# The Laughlin quasihole and its charge $e/m$

## Model and conventions

Electrons of charge $-e$, with $e>0$, move in the $xy$ plane. The magnetic field is $\mathbf B=-B\,\hat{\mathbf e}_3$, with $B>0$ and $\hat{\mathbf e}_3=\hat{\mathbf x}\times\hat{\mathbf y}$. We write

$$z=x+iy=re^{i\varphi},\qquad \ell=\sqrt{\hbar/eB},\qquad \Phi_0=h/e .$$

An area $2\pi\ell^2$ then carries one flux quantum $\Phi_0$, and a density $n$ corresponds to the filling factor $\nu=2\pi\ell^2n$. The gauge is $\mathbf A=\tfrac B2(y,-x)$, and the kinetic momentum is $\boldsymbol\Pi=-i\hbar\nabla+e\mathbf A$.

The sheet is a graphene-type model of massless Dirac electrons, $H_0=v(\sigma_x\Pi_x+\sigma_y\Pi_y)$, with velocity $v$ and Pauli matrices $\sigma_x,\sigma_y$. We assume that $N$ electrons of one spin and valley flavour partly fill the zero-energy Landau level and stay in it. All other occupied levels are taken as an inert background with no net charge and no net Hall current.

A spinor $(\psi,0)$ has zero energy when

$$(\Pi_x+i\Pi_y)\psi=-2i\hbar\left(\partial_{\bar z}+\frac{z}{4\ell^2}\right)\psi=0 .$$

A basis of solutions is $\psi_k=z^ke^{-|z|^2/4\ell^2}$ with $k=0,1,2,\dots$ The density $|\psi_k|^2$ peaks at the radius $r_k=\sqrt{2k}\,\ell$. A many-electron state in this level is an antisymmetric polynomial times the Gaussian factors. For an odd positive integer $m$, the unnormalised Laughlin state is

$$\Psi_0=\prod_{i<j}(z_i-z_j)^m\,\exp\Big(-\sum_i\frac{|z_i|^2}{4\ell^2}\Big).$$

The quasihole at the point $\eta$ is defined by

$$\Psi_{\rm qh}=\prod_i(z_i-\eta)\,\Psi_0 . \tag{1}$$

The new factor is a symmetric polynomial, so the state remains antisymmetric and in the same level. Its density vanishes at $\eta$. We place the quasihole at the centre, $\eta=0$, where an antidot is taken to pin it, and allow for $s$ quasiholes at that point:

$$\Psi_s=\prod_i z_i^{\,s}\;\Psi_0,\qquad s=0,1,2,\dots \tag{2}$$

> **Predict.** Which orbitals $\psi_k$ can be occupied in $\Psi_s$, and what region do they cover?

The coordinate $z_1$ appears in $N-1$ pair factors, so its power runs from $s$ to $s+m(N-1)$. The orbitals therefore peak between the radii

$$r_{\rm in}=\sqrt{2s}\,\ell,\qquad r_{\rm out}=\sqrt{2[s+m(N-1)]}\,\ell . \tag{3}$$

For $s=1$ this is a disc with a small hole, and for large $s$ it is a Corbino ring.

Let $\mathcal N_s(r)$ be the mean number of electrons inside radius $r$ in the state $\Psi_s$. The charge of one quasihole is defined as

$$Q=-e\,[\mathcal N_{s+1}(r)-\mathcal N_s(r)] , \tag{4}$$

for a circle in the bulk, far from both edges. This means taking $N\to\infty$ first and then $r\to\infty$ at fixed $s$. Each of the two routes below evaluates (4) without using the other.

## Route A: screening in a classical plasma

### A1. Read the probability as a Boltzmann weight

In two-dimensional electrostatics, a charge $q$ creates the potential $V=-q\ln(r/\ell)$, and a charge density $\rho$ obeys $\nabla^2V=-2\pi\rho$. These plasma charges are pure numbers, distinct from the electric charge.

> **Predict.** Take the logarithm of $|\Psi_s|^2$. If each electron is given the plasma charge $m$, what charge does the factor $\prod_i z_i^s$ represent?

The normalised probability density is $P\propto|\Psi_s|^2\propto e^{-\beta W}$, with $\beta=2/m$ and

$$W=-m^2\sum_{i<j}\ln\frac{|z_i-z_j|}{\ell}-ms\sum_i\ln\frac{|z_i|}{\ell}+m\sum_i\frac{|z_i|^2}{4\ell^2}.$$

The first term is the repulsion between particles of charge $m$. The second is their repulsion from a fixed charge $s$ at the origin, so each quasihole factor is a **unit** test charge. The third is their energy in the potential $r^2/4\ell^2$. Its Laplacian is $1/\ell^2$, so it comes from a uniform background of charge density $-1/(2\pi\ell^2)$.

### A2. Derive the balance of forces

> **Predict.** How many particles of charge $m$ must leave to cancel a unit charge? Keep your answer, and compare it with what the derivative of $P$ gives.

Differentiating with respect to the position of particle 1 gives

$$\nabla_1P=P\left[\frac{2s\,\mathbf r_1}{r_1^2}-\frac{\mathbf r_1}{\ell^2}+2m\sum_{j>1}\frac{\mathbf r_1-\mathbf r_j}{|\mathbf r_1-\mathbf r_j|^2}\right].$$

The density $n(r)$ is $N$ times the integral of $P$ over all positions but one. The pair density is $N(N-1)$ times the integral over all positions but two, and we write it as $n(r)\,n(r')\,g(\mathbf r,\mathbf r')$. The density is circularly symmetric, because a rotation multiplies $\Psi_s$ by a phase.

Integrate over particles $2,\dots,N$, multiply by $N$ and divide by $n(r)$:

$$\nabla\ln n=\frac{2s\,\mathbf r}{r^2}-\frac{\mathbf r}{\ell^2}+2m\int d^2r'\,n(r')\,g(\mathbf r,\mathbf r')\,\frac{\mathbf r-\mathbf r'}{|\mathbf r-\mathbf r'|^2}.$$

Now take the scalar product with $\mathbf r$ and split $g=1+(g-1)$. The part with $1$ is evaluated by Gauss's law in the plane. With $\theta$ the angle between $\mathbf r$ and $\mathbf r'$, that law reads

$$\frac1{2\pi}\int_0^{2\pi}\frac{r^2-rr'\cos\theta}{r^2+r'^2-2rr'\cos\theta}\,d\theta=\begin{cases}1,&r'<r,\\0,&r'>r.\end{cases}$$

This part therefore counts the electrons inside the circle, and we obtain

$$r\frac{d\ln n}{dr}=2s-\frac{r^2}{\ell^2}+2m\,\mathcal N_s(r)+C(r), \tag{5}$$

where the correlations are collected in

$$C(r)=2m\int d^2r'\,n(r')\,[g(\mathbf r,\mathbf r')-1]\,\frac{\mathbf r\cdot(\mathbf r-\mathbf r')}{|\mathbf r-\mathbf r'|^2}.$$

### A3. Go far from the test charge

> **Predict.** Which two terms of (5) vanish in a homogeneous, isotropic fluid?

The left side vanishes because $n$ is constant. The term $C$ vanishes because $g$ then depends on the distance $|\mathbf r-\mathbf r'|$ alone, which makes the integrand odd in $\mathbf r-\mathbf r'$.

**Fluid premise.** Far from the origin, the plasma becomes homogeneous and isotropic fast enough that both $r\,d\ln n/dr$ and $C(r)$ tend to zero.

In the bulk, (5) then reduces to

$$m\,\mathcal N_s(r)+s-\frac{r^2}{2\ell^2}=0 .$$

The three terms are the plasma charges of the particles, the test charge and the background inside the circle. Their sum is zero, so the screening is complete. Solving for the electron number gives

$$\mathcal N_s(r)=\frac{r^2}{2m\ell^2}-\frac sm . \tag{6}$$

The first term gives the bulk density $1/(2\pi m\ell^2)$, that is, $\nu=1/m$. The second shows that each quasihole removes $1/m$ of an electron. Inserting (6) in (4),

$$\boxed{Q=+\frac em}$$

Since $\Psi_s$ and $\Psi_{s+1}$ both contain $N$ electrons, the missing fraction lies outside every bulk circle, at the outer edge.

### A4. Check the premise for $m=1$

> **Predict.** For $m=1$ and $s=1$, which orbital is empty, and how fast does the density recover?

The polynomial is now $\prod_i z_i$ times a Vandermonde determinant, so $\Psi_1$ is the Slater determinant of the orbitals $k=1,\dots,N$. The orbital $k=0$ is empty. With $u=r^2/2\ell^2$, a normalised orbital has the density $u^ke^{-u}/(2\pi\ell^2k!)$. Summing over $k\ge1$ for $N\to\infty$ gives

$$n=\frac{1-e^{-u}}{2\pi\ell^2},\qquad \mathcal N_1=u-1+e^{-u}.$$

Substitution in (5) gives

$$r\frac{d\ln n}{dr}=\frac{2u}{e^u-1},\qquad C=\frac{2u}{e^u-1}-2e^{-u}.$$

Both tend to zero, so the fluid premise holds in this case, and one whole electron is missing.

How large must the circle be to contain the whole charge of the quasihole? The plot shows, for $m=1$, $s=1$ and $N\to\infty$, the two terms $r\,d\ln n/dr$ and $C$ that the fluid premise drops, together with the number $\mathcal N_0-\mathcal N_1=1-e^{-u}$ of electrons missing inside the radius $r$. Both terms matter within a few magnetic lengths of the origin, but at $r=4\ell$ they have fallen to about 0.005, and the missing number has practically reached one.

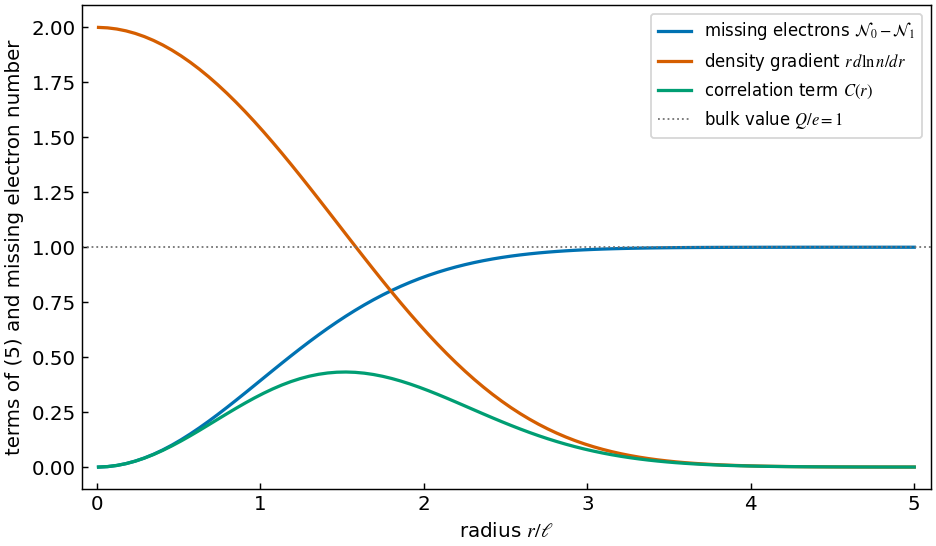

## Route B: adiabatic insertion of a flux quantum

### B1. Follow the orbitals

Thread a thin solenoid through the origin, with flux $\Phi=\alpha\Phi_0$ along $+\hat{\mathbf e}_3$, **opposite** to $\mathbf B$. It adds $\Phi/(2\pi r)$ to the azimuthal component of $\mathbf A$. We raise $\alpha$ from 0 to 1.

> **Predict.** Do the orbitals move inward or outward?

For $r>0$ the zero-energy condition becomes

$$\left(\partial_{\bar z}+\frac{z}{4\ell^2}-\frac{\alpha}{2\bar z}\right)\psi=0,$$

with the solutions

$$\psi_k^{(\alpha)}=|z|^\alpha z^k e^{-|z|^2/4\ell^2}. \tag{7}$$

The peak of the density lies at $r^2=2(k+\alpha)\ell^2$, so the orbitals move outward.

At $\alpha=1$ the added vector potential is $(\hbar/e)\nabla\varphi$. Multiplying each electron's wavefunction by the single-valued phase $e^{i\varphi}$ removes it. Since $e^{i\varphi}|z|=z$, this gauge transformation turns $\psi_k^{(1)}$ into $\psi_{k+1}$.

### B2. Follow the interacting state

Three premises specify the dynamics.

**Interaction premise.** The repulsion is invariant under translations and rotations, and its energy is non-negative. Its zero-energy states are those that vanish at least as the $m$th power of the separation whenever two electrons meet.

**Antidot premise.** The antidot keeps the orbitals (7) with $k<s$ empty and leaves those with $k\ge s$ at zero energy.

**Adiabatic premise.** The ramp is slow enough for the adiabatic theorem to apply among the states of a given total angular momentum.

> **Predict.** Which conserved quantity singles out the final state?

The solenoid preserves rotational symmetry, so the total angular momentum $-i\hbar\sum_i\partial/\partial\varphi_i$ is conserved. An allowed state is $\prod_i|z_i|^\alpha$ times a polynomial times the Gaussians, and its angular momentum is $\hbar$ times the degree of the polynomial. Starting from $\Psi_s$, that degree stays equal to

$$sN+\tfrac12\,mN(N-1).$$

The antidot premise requires the polynomial to be divisible by $\prod_iz_i^s$. Zero interaction energy requires it to be divisible by $\prod_{i<j}(z_i-z_j)^m$. These two factors use up the whole degree, so the remaining factor is a constant.

At each $\alpha$ there is thus one zero-energy state with this angular momentum, namely $\prod_i|z_i|^\alpha\,\Psi_s$. For finite $N$ the polynomials of this degree form a finite-dimensional space, so the other states in it lie a finite energy higher. By the adiabatic theorem, the system follows the zero-energy state. At $\alpha=1$ the gauge transformation gives, up to normalisation and an overall phase,

$$\prod_ie^{i\varphi_i}|z_i|\;\Psi_s=\prod_iz_i\;\Psi_s=\Psi_{s+1}. \tag{8}$$

Flux insertion has produced the quasihole factor of (1). The gauge transformation leaves the density unchanged, so $Q$ equals the electric charge that enters a bulk circle during the ramp.

### B3. Find the Hall conductivity

**Bulk premise.** Apart from edge strips of bounded width, the electron density is uniform. In the bulk, the current responds to a weak, slowly varying electric field as it does to a uniform field of the same local value.

By (3), the $N$ electrons cover the area $\pi(r_{\rm out}^2-r_{\rm in}^2)=2\pi\ell^2m(N-1)$. For large $N$ the uniform density is therefore $n=1/(2\pi m\ell^2)$.

> **Predict.** Can the interaction change the mean drift velocity in a uniform electric field?

Introduce the guiding-centre coordinates

$$X=x+\frac{\Pi_y}{eB},\qquad Y=y-\frac{\Pi_x}{eB}.$$

From $[\Pi_x,\Pi_y]=i\hbar eB$ it follows that both commute with $\boldsymbol\Pi$, and hence with $H_0$, and that $[X,Y]=-i\ell^2$. The matrix elements of $\boldsymbol\Pi$ within the zero-energy level vanish, so there the position acts as $(X,Y)$.

The sum $\sum_iX_i$ generates a common translation of all guiding centres, so it commutes with the interaction. A field $E_y$ adds the energy $eE_y\sum_iY_i$. Heisenberg's equation then gives

$$\frac{d}{dt}\sum_iX_i=\frac{eE_y}{i\hbar}\,N(-i\ell^2)=-N\frac{E_y}{B}.$$

The mean drift velocity is $v_x=-E_y/B$, whatever the strength of the interaction. The sum $\sum_iY_i$ is conserved, so no current flows along the field. With the convention $j_x=\sigma_{xy}E_y$ and $j_x=-env_x$,

$$\sigma_{xy}=\frac{en}{B}=\frac1m\,\frac{e^2}{h}. \tag{9}$$

### B4. Count the transported charge

> **Predict.** Does the transported charge depend on the radius of the circle, or on the time course of the slow ramp?

Faraday's law gives the azimuthal field $E_\varphi=-\dot\Phi/(2\pi r)$. The radial and azimuthal directions form a right-handed pair like $x$ and $y$, so

$$j_r=\sigma_{xy}E_\varphi=-\frac{\sigma_{xy}\dot\Phi}{2\pi r}.$$

The electric current flows inward while the electrons drift outward. Their speed $\dot\Phi/(2\pi rB)=\ell^2\dot\alpha/r$ equals the speed of the orbital peaks found in B1.

By charge conservation, the charge inside the circle grows at the rate $-2\pi r\,j_r=\sigma_{xy}\dot\Phi$. The radius has cancelled, and the time integral depends on the total change of flux alone:

$$\boxed{Q=\sigma_{xy}\int\dot\Phi\,dt=\sigma_{xy}\frac he=+\frac em} \tag{10}$$

This agrees with Route A in magnitude and sign.

## A model Corbino disc at filling 1/3

Take $m=3$ and a field of 10 T. The assumed parameters of the model are $N=$ 2000 electrons, $s=$ 300 empty central orbitals, a counting circle of radius 500 nm and a ramp time of 100 ns. We take the premises of both routes to hold for this circle and this ramp.

> **Predict.** By how much does the electron count inside the circle change after one flux quantum, and after three?

| Quantity | Formula | Model value |
|---|---|---|
| Magnetic length | $\sqrt{\hbar/eB}$ | 8.11 nm |
| Bulk density | $1/(2\pi m\ell^2)$ | 8.06 × 10¹⁰ cm$^{-2}$ |
| Inner radius | (3) | 199 nm |
| Outer radius | (3) | 910 nm |
| Count before the ramp | (6) with $s$ | 533.03 |
| Count after the ramp | (6) with $s+1$ | 532.69 |
| Hall conductivity | (9) | 1.29 × 10⁻⁵ S |
| Charge gained by the inner region | (10) | 5.34 × 10⁻²⁰ C |
| Mean inward current | $Q$ divided by the ramp time | 5.34 × 10⁻¹³ A |

One flux quantum lowers the count by $1/3$, so three move one whole electron from the inner edge to the outer edge. The wavefunction shows the same relation. The factor $\prod_i(z_i-\eta)^m$ of $m$ coincident quasiholes is the factor that an additional electron fixed at $\eta$ would contribute to the Laughlin polynomial.

## What each route assumes

> **Predict.** Which route needs a Hamiltonian, and which needs a statement about pair correlations?

**Both routes** use one flavour in one Landau level, an inert background and circular symmetry about the quasihole. Both define the charge by (4), with the counting circle far from the edges. Both take the bulk to be uniform, each in its own form.

**Route A** takes the wavefunction (2) as given and uses no Hamiltonian, energy gap or time evolution. Equation (5) follows from that wavefunction for any $N$, $m$ and $s$. The added assumption is the fluid premise, which concerns the density and the pair correlations. We verified it for $m=1$, $s=1$, and for $m=3$ it is an assumption. From it, the filling $1/m$ and the complete screening follow together in (6).

**Route B** uses no plasma and no pair distribution, but it needs dynamics. The interaction, antidot and adiabatic premises identify the final state as $\Psi_{s+1}$, so the quasihole factor is a result of this route. The bulk premise and translation invariance give $\sigma_{xy}=e^2/(mh)$. Faraday's law and charge conservation then give the charge.

Step B4 makes no use of the Laughlin polynomial. For any state whose bulk responds to the ramp with a local Hall current of conductivity $\sigma_{xy}$, one flux quantum opposite to $\mathbf B$ brings the charge $\sigma_{xy}h/e$ into the circle. Equations (8) and (9) identify that charge with the Laughlin quasihole and fix its value at $e/m$.